\section*{Appendix: Response of the escaping thread fraction in rotated germanium holes}

\subsection*{Model and result}

A germanium film with surface normal [001] fills a rectangular hole with vertical walls. The hole has sides $w$ along $x$ and $l$ along $y$, with $w\le l$, and the film has a flat top at height $h$. The premises are as follows. Threading dislocations start at the base with uniform density over its area and run upwards as straight lines. A thread that meets a wall ends there. No thread bends, reacts with another or starts at a wall.

Let $\theta$ be the angle between a thread and the substrate plane, and $\phi$ the angle between its in-plane projection and the $x$ axis. Between the base and height $h$ the thread moves sideways by $h\cot\theta\cos\phi$ along $x$ and by $h\cot\theta\sin\phi$ along $y$. Because a rectangle is convex, the thread has stayed inside the hole if its end point at height $h$ lies inside. The starting points that satisfy this fill a rectangle whose sides are those of the hole, each shortened by the magnitude of the corresponding displacement. Dividing its area by $wl$ gives the escaping fraction
\begin{equation}
S=\left[1-\frac{h\cot\theta\,|\cos\phi|}{w}\right]_+\left[1-\frac{h\cot\theta\,|\sin\phi|}{l}\right]_+ ,
\label{eq:general}
\end{equation}
where $[q]_+$ equals $q$ for $q>0$ and zero otherwise.

The thread directions are assumed to be $[112]$, $[\bar1\bar12]$, $[1\bar12]$ and $[\bar112]$, equally populated, in a cubic lattice. Each has $\tan\theta=2/\sqrt2$, so $\cot\theta=1/\sqrt2$, and each projects onto a $\langle110\rangle$ direction. In a hole rotated by 45$^\circ$ from $\langle110\rangle$ alignment the sides lie along $\langle100\rangle$. Then $|\cos\phi|=|\sin\phi|=1/\sqrt2$ for all four directions, and Eq.~(\ref{eq:general}) becomes
\begin{equation}
S_{\rm rot}=\left[1-\frac{h}{2w}\right]_+\left[1-\frac{h}{2l}\right]_+ .
\label{eq:rot}
\end{equation}

\subsection*{Question}

A rotated hole has $w=400$ nm, $l=1000$ nm and $h=300$ nm. How does the escaping fraction respond, in sign and size, when one condition is changed at a time?
\begin{enumerate}
\item[(a)] The film height is doubled.
\item[(b)] The long side $l$ is doubled.
\item[(c)] The hole is made square at constant area.
\item[(d)] The hole is turned back into $\langle110\rangle$ alignment.
\end{enumerate}
How does the turn in (d) alter the height at which every thread is trapped?

\subsection*{Prediction by reasoning}

\textbf{(a) Height.} Both factors in Eq.~(\ref{eq:rot}) fall with $h$, so $S$ falls. Write $a=h/(2w)$ and $b=h/(2l)$. Doubling the height turns $1-a$ into $1-2a$, which is less than $(1-a)^2$, and the same holds for $b$. The new fraction is therefore below the square of the old one. It also lies above $2S-1$, because the product $ab$ counts starting points that are lost to both pairs of walls, and this overlap grows as $h^2$. Both bounds hold for $h<w$, where the factors remain positive after doubling.

\textbf{(b) Length.} The threads gain room along $y$, so $S$ rises. The loss across the width is unchanged, which sets a ceiling of $1-h/(2w)$ for an endless trench. Doubling $l$ halves $b$ and so delivers half of the gain that the endless trench would give.

\textbf{(c) Shape.} At constant area the overlap term $h^2/(4wl)$ is fixed, and the remaining loss is proportional to $w+l$. The square has the smallest sum of sides at given area, so $S$ rises.

\textbf{(d) Orientation.} In the rotated hole every thread moves by $h/2$ towards one wall of each pair. In the aligned hole it moves by $h/\sqrt2$ towards one wall of a single pair, and half of the threads face each pair. To first order in $h$ the mean loss is smaller by the factor $1/\sqrt2$, so alignment raises $S$ in a low film.

Complete trapping follows a different rule. In the rotated hole all threads approach the close pair of walls, so the short side sets the height. In the aligned hole half of the threads run parallel to the long side and must reach its far end. Alignment therefore raises the height for complete trapping if the hole is long enough. In a square both pairs of walls are equally far apart, and the larger displacement $h/\sqrt2$ makes alignment lower that height.

\subsection*{Calculation}

The starting value from Eq.~(\ref{eq:rot}) is $S_{\rm rot}=0.531$.

\textbf{(a)} With $h$ replaced by $2h$,
\begin{equation}
S_a=\left(1-\frac{h}{w}\right)\left(1-\frac{h}{l}\right)=0.175 .
\end{equation}
The bounds are $2S_{\rm rot}-1=0.0625$ and $S_{\rm rot}^2=0.282$, and the result lies between them.

\textbf{(b)} With $l$ replaced by $2l$,
\begin{equation}
S_b=\left(1-\frac{h}{2w}\right)\left(1-\frac{h}{4l}\right)=0.578 .
\end{equation}
The ceiling for the endless trench is 0.625.

\textbf{(c)} The square has side $s=\sqrt{wl}=632$ nm. Subtracting the two fractions gives
\begin{equation}
S_c-S_{\rm rot}=\frac{h\left(\sqrt l-\sqrt w\right)^2}{2wl}=0.0507 ,
\end{equation}
which is positive for every $w\ne l$. The new fraction is $S_c=0.582$.

\textbf{(d)} In the aligned hole two directions have $|\cos\phi|=1$ and two have $|\sin\phi|=1$. The mean of Eq.~(\ref{eq:general}) over the four is
\begin{equation}
S_{\rm al}=\frac12\left[1-\frac{h}{\sqrt2\,w}\right]_+ +\frac12\left[1-\frac{h}{\sqrt2\,l}\right]_+ =0.629 .
\label{eq:al}
\end{equation}
For $h<\sqrt2\,w$ all brackets in Eqs.~(\ref{eq:rot}) and (\ref{eq:al}) are positive, and
\begin{equation}
S_{\rm al}-S_{\rm rot}=\frac{h}{4wl}\left[(2-\sqrt2)(w+l)-h\right] .
\label{eq:diff}
\end{equation}
The bracket is positive here, and the turn raises the escaping fraction by 0.0975.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & New fraction & Difference \\
\hline
(a) $h$ doubled & 0.175 & $-$0.356 \\
(b) $l$ doubled & 0.578 & $+$0.0469 \\
(c) square, equal area & 0.582 & $+$0.0507 \\
(d) aligned to $\langle110\rangle$ & 0.629 & $+$0.0975 \\
\hline
\end{tabular}
\end{center}

\textbf{Complete trapping.} Equation~(\ref{eq:rot}) vanishes from $h=2w$ upwards, and Eq.~(\ref{eq:al}) from $h=\sqrt2\,l$ upwards. Hence
\begin{equation}
\frac{h_{\rm al}}{h_{\rm rot}}=\frac{l}{\sqrt2\,w} .
\label{eq:ratio}
\end{equation}
For the given rectangle the turn into alignment raises the required height from 800.0 nm to 1414 nm. For the square of equal area it lowers the height from 1265 nm to 894.4 nm. The sign changes at $l=\sqrt2\,w$.

The square also shows a reversal with film height. Setting $w=l=s$ in Eq.~(\ref{eq:diff}) gives equal fractions at $h=(4-2\sqrt2)s$, which is 741.0 nm and lies below $\sqrt2\,s$. In a lower film the rotated square traps more threads. From this height up to $2s$ the aligned square traps more, since its escaping fraction reaches zero first.

The two curves for the square cross before either reaches zero, whereas for the rectangle the aligned curve stays above the rotated one until complete trapping. The figure shows the escaping fraction against film height in both orientations, for the rectangle with $w=400$ nm and $l=1000$ nm and for the square of equal area with side 632 nm.

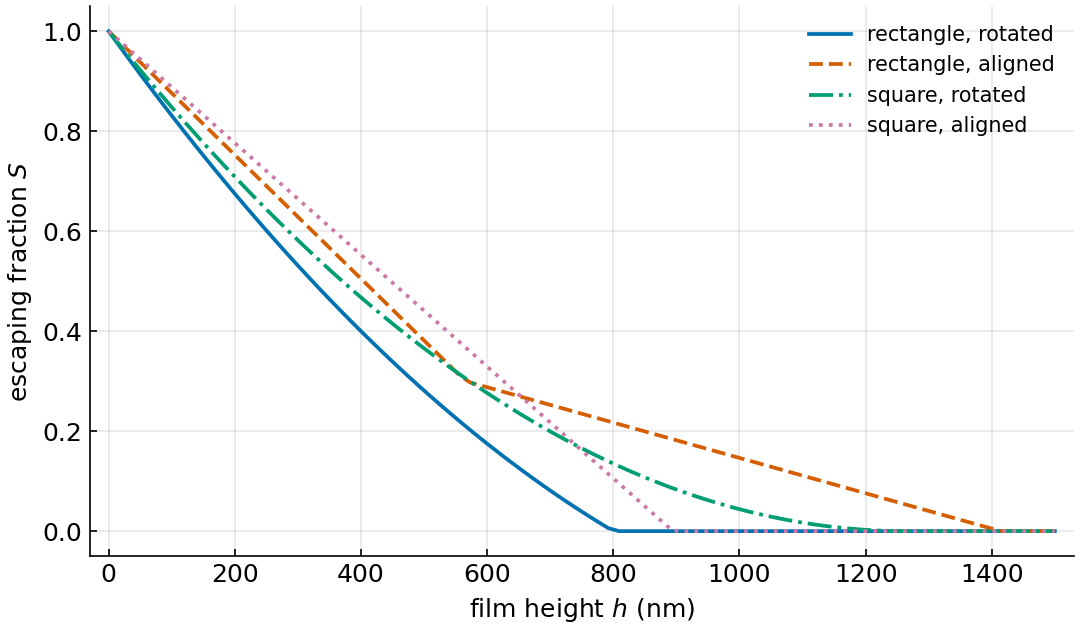

